# Choosing partial waves for a meta-GGA calculation

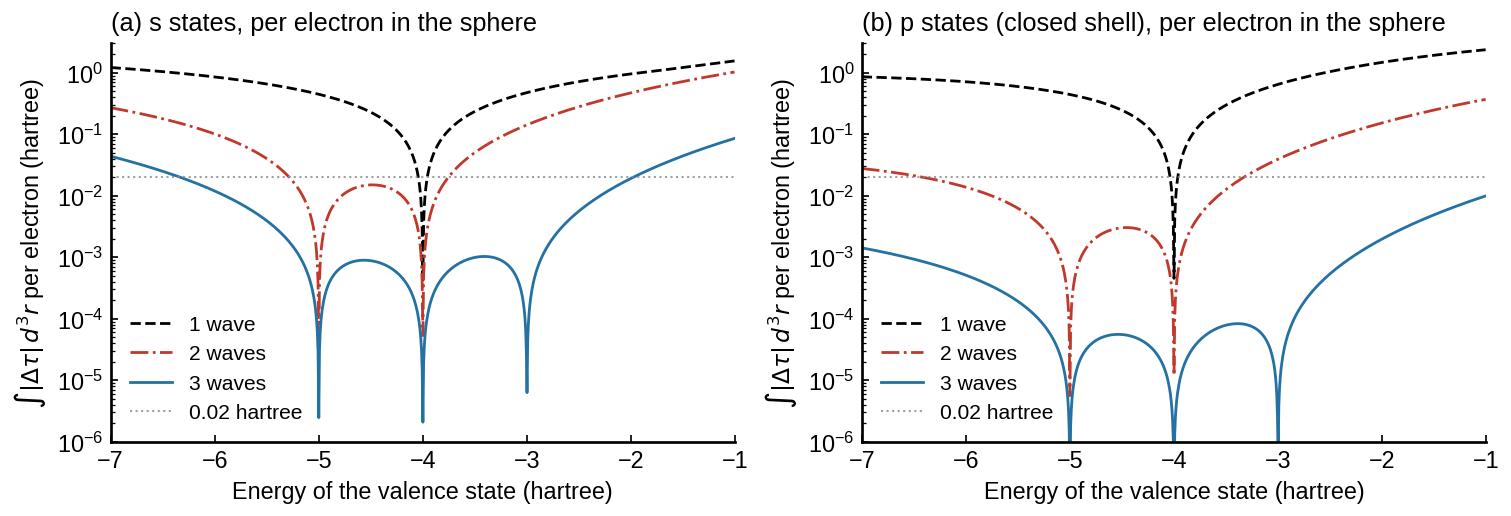

**Purpose.** We want a PAW set for valence states between −6 and −3.5 hartree. A meta-GGA functional needs the kinetic-energy density $\tau$, so we ask that its integrated error stay below 0.02 hartree per electron, the dotted line.

**What has been calculated.** The model is an electron in the potential $-6/r$ (atomic units), inside a sphere of radius 1 bohr. PAW rebuilds each state from a few partial waves, which are exact solutions at −4, −5 and −3 hartree, added in that order. $\Delta\tau$ is the rebuilt $\tau$ minus the true one.

**Number of waves**

- **p states: two.** In panel (b), the red curve stays under the dotted line across our whole window. The margin at the upper end is only about 0.2 hartree.
- **s states: three.** Follow the red curve in panel (a) from −6 to −3.5 and note its two crossings with the dotted line. Only states between them are served, and our window is wider on both sides. The blue curve passes throughout.

An s wave needs one projector and a p wave needs three, one per orientation. Our choice therefore costs $3+2\times3=9$ projectors, against 12 with three waves in both channels.

**Next calculation: move the third s wave.** The blue curve in (a) has a dip at −3, outside our window, while its largest error within the window is at −6. We will replace the wave at −3 by one at −6.

The dips let us predict the result. The error vanishes at each wave energy, so to a first estimate it follows the product of the distances to all three:

$$\text{error}\propto|(E+5)(E+4)(E+3)|.$$

Test this on the existing curve. At $E=-4.5$ the product is 0.375 and the blue arch reads about $0.9\times10^{-3}$. At −6 the product is 6, which is 16 times larger, so the rule predicts 0.014. Compare that with the blue curve at −6: the rule is good enough for planning.

For waves at −6, −5 and −4, the largest product in the window is at −3.5: $2.5\times1.5\times0.5=1.875$. If the prefactor stays similar, the worst error becomes about $5\times0.9\times10^{-3}\approx0.005$ hartree, less than half its present value, with no added projector.

**Procedure**

1. Keep the potential, the sphere and the construction of the smooth waves unchanged.
2. Compute the s error from −6 to −3.5 in steps of 0.05 hartree.
3. Adopt the new set if its largest error is below the present value at −6. Otherwise keep the wave at −3, which already meets the limit.
4. Before using the set in a solid, test it with d waves added. Neighbouring atoms bring higher angular momenta into the sphere, and this model contains none.